Some nuclei are not round, and their electric quadrupole moment $Q$ measures by how much. Spectroscopists find $Q$ from tiny splittings of atomic energy levels, but the splitting gives only $Q$ times the electric field gradient that the electrons make at the nucleus. An outer electron supplies a gradient, and the inner electrons, slightly distorted, change it by a factor $1-R$. An error in $R$ therefore becomes an error in a nuclear property.

For a charge far outside the inner electrons, $R$ becomes a constant, $\gamma_\infty$. In a model atom with two $1s$ electrons, where every electron feels only the bare nuclear charge $Z$, it is simply $\gamma_\infty = 2/(3Z)$. How far out must the outer electron be before this will do?

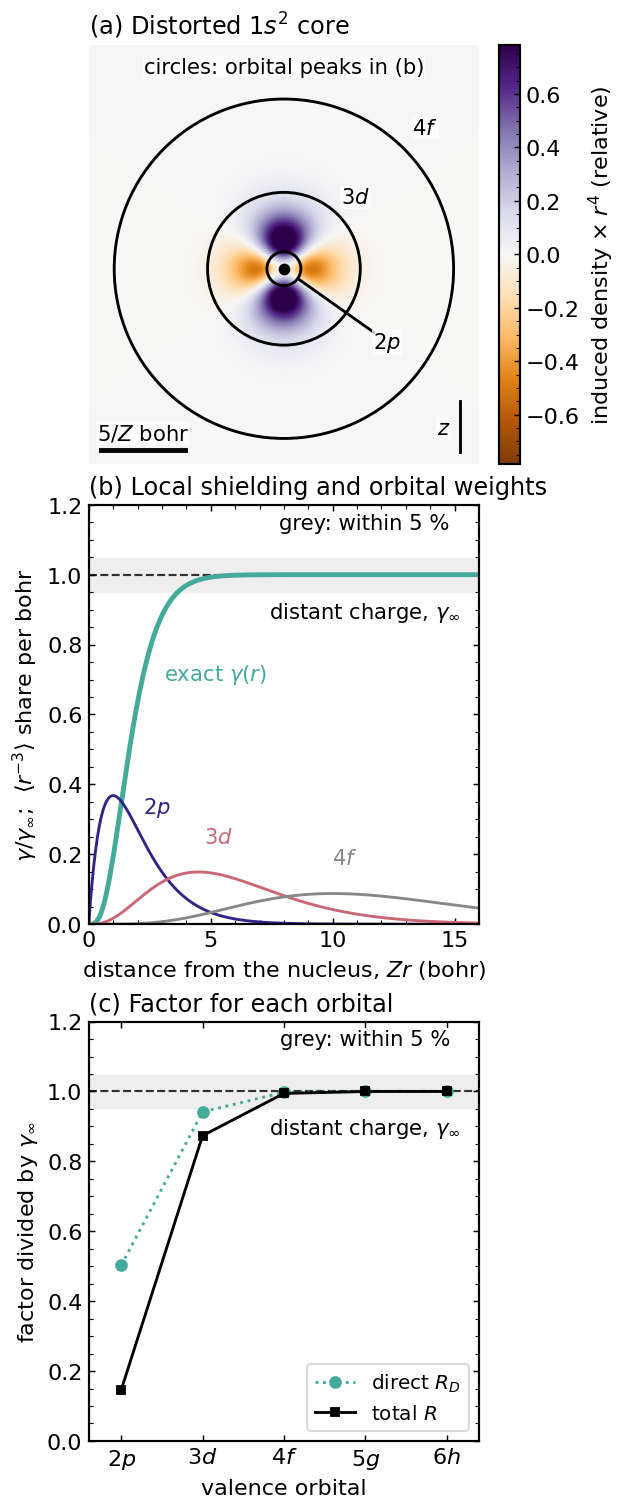

In (b), follow the teal curve to the left from its plateau. Where it drops out of the grey band, the simple formula stops being good to 5 % for a charge at that distance. An orbital, however, is spread out. The three lower curves show which distances matter for its gradient. The $3d$ curve has its peak under the plateau, but its left flank reaches in to where the shielding is weaker. Almost all of the $4f$ curve is safely outside.

Panel (c) turns this into a rule. The teal points average the local shielding over each orbital. The black squares add exchange, a quantum effect that needs the outer electron to overlap the inner ones, and here it lowers the shielding further. From $4f$ outwards, the black squares lie in the band, so $2/(3Z)$ is good enough for $R$.

For $Q$ itself the test is milder, because $Q$ is found by dividing by $1-R$. Take $Z=3$, so that $\gamma_\infty=0.22$ and the simple formula divides by 0.78. Now multiply the height of each black square by 0.22 and subtract from 1:

- For $3d$ the correct divisor is 0.81. The simple formula makes $Q$ about 4 % too large, although the $3d$ square lies outside the band.
- For $2p$ it is 0.97, and $Q$ comes out about a quarter too large.

So the range depends on the question: $4f$ and beyond for the shielding to 5 %, but already $3d$ and beyond for $Q$ to 5 % at $Z=3$.

This range belongs to the orbitals drawn, which have the highest angular momentum in their shell and so keep away from the nucleus. Potassium's $4p$ electron dives through a much larger core. There, a Hartree–Fock calculation gives $1-R=1.71$ but $1-\gamma_\infty=19.8$, and using the distant-charge value would make $Q$ more than ten times too small.